# Oxidation through a fixed nitrogen-rich barrier: limits and scaling

## Premises and rate law

I consider planar oxidation of silicon at fixed temperature and O₂ pressure $p$. The film contains oxide of total thickness $x$, initially $x_i$, and a nitrogen-rich barrier of thickness $d$, which is not counted in $x$. My results hold under these premises:

- The barrier neither grows nor is consumed.
- Henry's law gives the oxidant concentration as $Sp'$ in the oxide and $S_np'$ in the barrier. The local equivalent pressure $p'$ is continuous across internal boundaries.
- Diffusion follows Fick's law with constant diffusivities $D$ and $D_n$. It is quasi-steady, so the flux $F$ is the same at every depth.
- The entry flux is $hS(p-p_e)$ and the reaction flux is $kSp_s$, where $p_e$ and $p_s$ are the values of $p'$ at the outer surface and at the silicon. Both coefficients refer to the oxide concentration, and nitrogen leaves them unchanged.
- Unit volume of new oxide takes up $N$ molecules of O₂.

The pressure drops across the four steps add up to $p$:

$$p=F\left(\frac1{hS}+\frac1{kS}+\frac{x}{DS}+\frac{d}{D_nS_n}\right).$$

This sum is independent of the order of the layers, so it still holds when new oxide forms beneath the barrier. With $N\,dx/dt=F$ I obtain

$$\frac{dx}{dt}=\frac{B}{A_n+2x},\qquad B=\frac{2DSp}{N},\qquad A_n=A+2\ell,$$

$$A=2D\left(\frac1k+\frac1h\right),\qquad \ell=d\,\frac{DS}{D_nS_n}.$$

The barrier acts as an extra oxide thickness $\ell$, its own thickness multiplied by the ratio of the permeabilities $DS$ and $D_nS_n$. It leaves $B$ unchanged and divides the linear rate constant $B/A$ by $1+2\ell/A$.

## Dimensional analysis

Since $B$ is an area per time, $\sqrt{Bt}$ is a length. The other lengths are $D/h$, $D/k$, $x_i$ and $\ell$. Dimensions alone would let the scaled growth depend on four ratios of these five lengths. Integrating the rate law for the added thickness $y=x-x_i$ reduces the four to one:

$$y^2+2Ly=Bt,\qquad L=\frac Dh+\frac Dk+x_i+\ell .$$

With $u=y/L$ and $\theta=Bt/L^2$, the positive root is

$$u=\sqrt{1+\theta}-1 .$$

A growth curve therefore determines $B$ and $L$, but it cannot separate the parts of $L$. In particular, the barrier gives the same $y(t)$ as a barrier-free film with a slower reaction, $1/k_{\rm eff}=1/k+\ell/D$.

## Time and pressure

Expanding the root at both ends gives

$$y=\frac{Bt}{2L}\left[1-\frac\theta4+O(\theta^2)\right]\qquad(\theta\ll1),$$

$$y=\sqrt{Bt}-L+\frac{L^2}{2\sqrt{Bt}}+O(t^{-3/2})\qquad(\theta\gg1).$$

The leading late term contains no barrier property, so the parabolic law survives. To locate the crossover I use the local exponent

$$n=\frac{\partial\ln y}{\partial\ln t}=\frac12\left(1+\frac1{\sqrt{1+\theta}}\right),$$

which falls from 1 to 1/2. It passes 3/4 at $\theta=3$, where $y=L$ and the new oxide has doubled the initial resistance. The crossover time is

$$t_c=\frac{3L^2}{B}=\frac{3NL^2}{2DSp}.$$

The quadratic also gives the errors of the two leading terms. The linear term exceeds $y$ by the factor $1+u/2$, and $\sqrt{Bt}$ exceeds it by $\sqrt{1+2/u}$. For a fractional tolerance $\epsilon$, the linear law thus holds up to $u=2\epsilon$, and the pure parabola holds from $u=2/[(1+\epsilon)^2-1]$ onward.

Pressure enters through $B\propto p$ and is absent from $L$, so $y$ is a function of the product $pt$. The same expansions give $y\propto p$ at low pressure and $y\propto\sqrt p$ at high pressure, and $n$ is also the pressure exponent.

## Barrier, reaction, gas transfer and initial oxide

The four lengths enter $L$ alike, so I treat them together. Let $\lambda$ be any one of them, $L_r=L-\lambda$ the rest, and $y_r$ the growth at $\lambda=0$. Differentiating the quadratic at fixed $Bt$ gives

$$\frac{\partial\ln y}{\partial\ln\lambda}=-\frac{\lambda}{L+y}.$$

For $\lambda\ll L_r+y_r$ it follows that

$$y=y_r\left[1-\frac{\lambda}{L_r+y_r}+O(\lambda^2)\right].$$

When $\lambda$ is large compared with both $L_r$ and $\sqrt{Bt}$, I expand the small-$\theta$ form in $1/\lambda$:

$$y=\frac{Bt}{2\lambda}\left[1-\frac{L_r}{\lambda}+\frac{L_r^2-Bt/4}{\lambda^2}+O(\lambda^{-3})\right].$$

| Dominant length | Limiting step | Leading growth $Bt/2\lambda$ |
|---|---|---|
| $\ell$ | barrier permeation | $D_nS_npt/(Nd)$ |
| $D/k$ | interface reaction | $kSpt/N$ |
| $D/h$ | entry from the gas | $hSpt/N$ |
| $x_i$ | diffusion through the initial oxide | $DSpt/(Nx_i)$ |

In the first row the oxide's $D$ and $S$ have cancelled.

I place the crossover where $\lambda$ halves the growth. Setting $y=y_r/2$ in $y^2+2(L_r+\lambda)y=y_r^2+2L_ry_r$ yields

$$\lambda_{1/2}=L_r+\tfrac34y_r .$$

Because $y_r$ increases with time, a longer oxidation needs a stronger barrier for the same fractional suppression.

For the barrier itself I write $L_0=A/2+x_i$, and $y_0$ for the barrier-free growth. Equating the two expressions for $Bt$ gives

$$\frac{y}{y_0}=\frac{y_0+2L_0}{y+2L},$$

which starts at $L_0/L$ and tends to 1. Subtracting the two late expansions gives

$$y_0-y=\ell-\frac{L^2-L_0^2}{2\sqrt{Bt}}+O(t^{-3/2}).$$

The barrier therefore acts early as a factor on the growth and late as a fixed deficit $\ell$. It delays $t_c$ by the factor $(L/L_0)^2$.

## Oxide diffusivity

Changing $D$ with $D_n$, $S$, $S_n$, $k$ and $h$ fixed scales $B$ and $A_n$ together. I rewrite the quadratic as

$$y\,(A_n+2x_i+y)=Bt .$$

For large $D$ the growth tends to $y_\infty=Bt/A_n$, which is independent of $D$. One iteration gives

$$y=y_\infty\left[1-\frac{2x_i+y_\infty}{A_n}+O(D^{-2})\right].$$

For small $D$ and $x_i>0$, the same procedure gives

$$y=\frac{Bt}{2x_i}\left[1-\frac{A_n}{2x_i}-\frac{Bt}{4x_i^2}+O(D^2)\right].$$

I define the crossover by $A_n=2x_i+y$, where $A_n$ makes up half of the bracket in $y\,(A_n+2x_i+y)=Bt$. The sensitivity is $\partial\ln y/\partial\ln D=(x_i+y/2)/(L+y)$.

## Reoxidation of a nitrided gate oxide at 10 atm

I take $x_i$ = 2 nm, $d$ = 1 nm and a reoxidation lasting 600 s. The following parameters are assumed, so the results describe a model gate oxide.

| Parameter | Assumed value |
|---|---|
| $D$ | 2 × 10⁻⁹ cm²/s |
| $S$ | 5 × 10¹⁶ cm⁻³ atm⁻¹ |
| $D_n$ | 10⁻¹¹ cm²/s |
| $S_n$ | 10¹⁶ cm⁻³ atm⁻¹ |
| $k$ | 2 × 10⁻⁴ cm/s |
| $h$ | 1 cm/s |
| $N$ | 2.2 × 10²² cm⁻³ |

These give $B$ = 9.09 nm²/s, $A$ = 200 nm and $\ell$ = 1000 nm. The barrier lowers the linear rate constant from 0.0454 nm/s to 0.00413 nm/s. It raises the length scale from $L_0$ = 102 nm to $L$ = 1102 nm, and the crossover time from 3430 s to 4.01 × 10⁵ s.

| $t$ (s) | $y_0$ (nm) | $y$ (nm) | $y/y_0$ | $n$ with barrier |
|---|---|---|---|---|
| 60 | 2.64 | 0.247 | 0.0938 | 1.000 |
| 600 | 23.9 | 2.47 | 0.103 | 0.999 |
| 6 × 10⁴ | 644 | 225 | 0.349 | 0.915 |
| 6 × 10⁶ | 7280 | 6370 | 0.874 | 0.574 |

In the last row the deficit has reached 919 nm, on its way to $\ell$. For $\epsilon$ = 0.1, the linear law holds until 5.88 × 10⁴ s and the pure parabola from 1.47 × 10⁷ s.

How long does the barrier hold the growth back? The plot shows $y$ and $y_0$ against time at 10 atm for $x_i$ = 2 nm and $d$ = 1 nm, together with the leading terms $Bt/2L$ and $\sqrt{Bt}$. The barrier divides the early growth by $L/L_0$ = 10.8 and delays the crossover to $t_c$ = 4.01 × 10⁵ s, beyond which the two curves draw together on the logarithmic scale as both approach the same parabola.

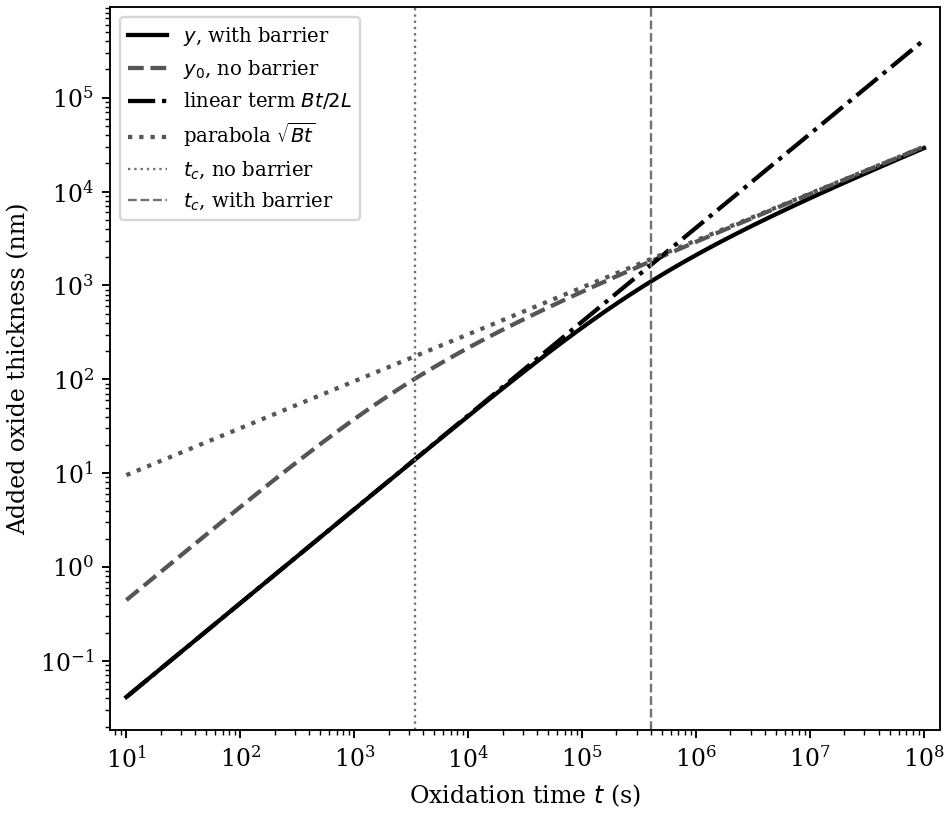

The chosen run has $\theta$ = 0.00449 and lies in the linear regime. Halving the barrier-free growth $y_0$ over the same time would take, at the given $d$, a permeability ratio $DS/(D_nS_n)$ of 120, and the model's ratio of 1000 is well past that crossover. The barrier-limited term gives 2.73 nm and its first correction brings this to 2.45 nm, against the full result of 2.47 nm.

The logarithmic sensitivities of $y$ are 0.999 for pressure, -0.905 for barrier thickness, 0.091 for $k$ and 0.003 for $D$. Among these four, pressure and barrier thickness control the growth.

Finally, I solve the quadratic for the barrier that limits regrowth to a chosen $y_m<y_0$:

$$d\ge\frac{D_nS_n}{DS}\left(\frac{Bt}{2y_m}-\frac{y_m}{2}-L_0\right).$$

For $y_m$ = 1 nm, the 600 s run at 10 atm needs $d\ge$ 2.62 nm. If I keep the 1 nm barrier, the run must end by $t=y_m(y_m+2L)/B$ = 243 s.